\textbf{Lecturer:} These readings are made for the exercise. A uniform 10 keV beam exposes a model film of ZEP-type resist, starting each time from the same temperature.

\begin{center}
\begin{tabular}{lccc}
Dose $D_i$ ($\mu$C/cm$^2$) & 1 & 2 & 3 \\
Rise $y_i$ (K) & 17 & 33 & 50
\end{tabular}
\end{center}

In a separate run, a calibration pulse releases heat $u=$ 90 J/cm$^3$ uniformly in the film, which warms by $\theta=$ 50 K. The four rises have independent, zero-mean errors of standard deviation $\sigma=$ 1 K, rounding included; the doses and $u$ are taken as error-free. Find $S$, the mean energy deposited per unit depth per incident electron, and $C=\rho c$, the heat capacity per volume. Then predict the rise at 30 $\mu$C/cm$^2$.

\textbf{Student:} You've left out the film thickness and the beam current.

\textbf{Lecturer:} See whether you need them. Assume that no heat leaves the film during either kind of heating, that all deposited energy becomes heat, and that $S$ and $C$ are constant. With $e>0$ and $D>0$, an area $A$ receives $DA/e$ electrons. In a thickness $t$ each deposits $St$ on average, so
\begin{equation}
CAt\,\Delta T=\frac{DA}{e}\,St
\quad\Longrightarrow\quad
\Delta T=\frac{DS}{e\rho c}.
\end{equation}
The thickness cancels.

\textbf{Student:} But a stronger current must heat the film more.

\textbf{Lecturer:} It heats it faster. A current $I$ flowing for a time $\tau$ gives $D=I\tau/A$. At fixed $D$, doubling $I$ halves $\tau$, and the total heat is unchanged.

\textbf{Student:} Fine. I'll fit $S$ and $C$ to the three beam readings.

\textbf{Lecturer:} Double both, and every predicted rise stays the same. The beam data fix the ratio $g=S/(eC)$, not its parts. Minimising $\sum_i(y_i-gD_i)^2$ gives
\begin{equation}
g=\frac{\sum_i D_iy_i}{\sum_i D_i^2},\qquad
\sigma_g=\frac{\sigma}{\sqrt{\sum_i D_i^2}}.
\end{equation}
The error follows because $y_i$ enters $g$ with weight $D_i/\sum_j D_j^2$, and the variances of independent terms add. Numerically, $g=$ 16.6 K\,cm$^2$/$\mu$C with $\sigma_g=$ 0.27 K\,cm$^2$/$\mu$C.

\textbf{Student:} So the calibration pulse separates them?

\textbf{Lecturer:} Yes:
\begin{equation}
C=\frac{u}{\theta},\qquad S=egC=\frac{egu}{\theta}.
\end{equation}
To first order, $\delta C/C=-\delta\theta/\theta$ and $\delta S/S=\delta g/g-\delta\theta/\theta$. Since $\delta g$ and $\delta\theta$ are independent,
\begin{equation}
\left(\frac{\sigma_S}{S}\right)^2=
\left(\frac{\sigma_g}{g}\right)^2+\left(\frac{\sigma}{\theta}\right)^2.
\end{equation}
Hence $C=$ 1.80 J/(cm$^3$\,K) with standard error 0.036 J/(cm$^3$\,K), and $S=$ 3.00 eV/nm with standard error 0.077 eV/nm.

The beam readings alone leave a whole sloping line of pairs $(C,S)$, and the calibration picks the point where the vertical line $C=u/\theta$ crosses it. Plotted is $S=egC$ against $C$, with $g$ held at its fitted value of 16.6 K\,cm$^2$/$\mu$C; the neighbouring lines show $g$ and the calibrated $C$ shifted by one standard error either way. An error in the calibration moves the point along the sloping line, so $S$ and $C$ change together.

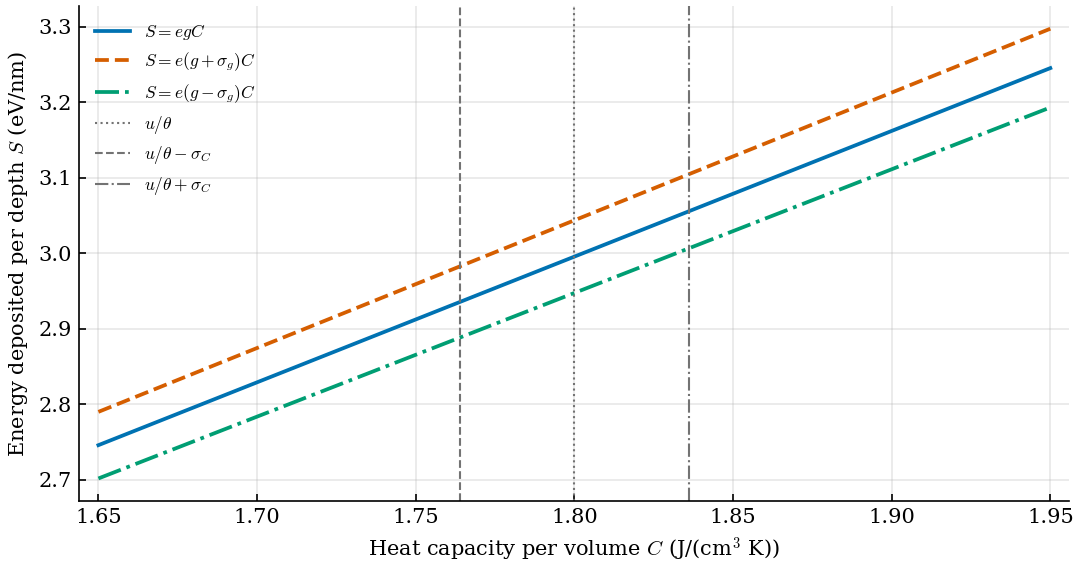

\textbf{Student:} For the full dose I insert $S$ and $C$ and add their relative errors in quadrature. That gives 3.3\%.

\textbf{Lecturer:} That treats them as independent, but the same $\delta\theta$ sits in both. It cancels in $S/C$:
\begin{equation}
\Delta T=gD,\qquad \sigma_{\Delta T}=D\sigma_g.
\end{equation}
The relative error is 1.6\%, smaller than yours. With the same premises carried to 30 $\mu$C/cm$^2$ in one exposure, the predicted rise is 499 K, with standard error 8.0 K.

\textbf{Student:} So the calibration is needed for $S$, but not for the temperature.

\textbf{Lecturer:} Right. The prediction uses the slope $g$, which the beam readings determine by themselves.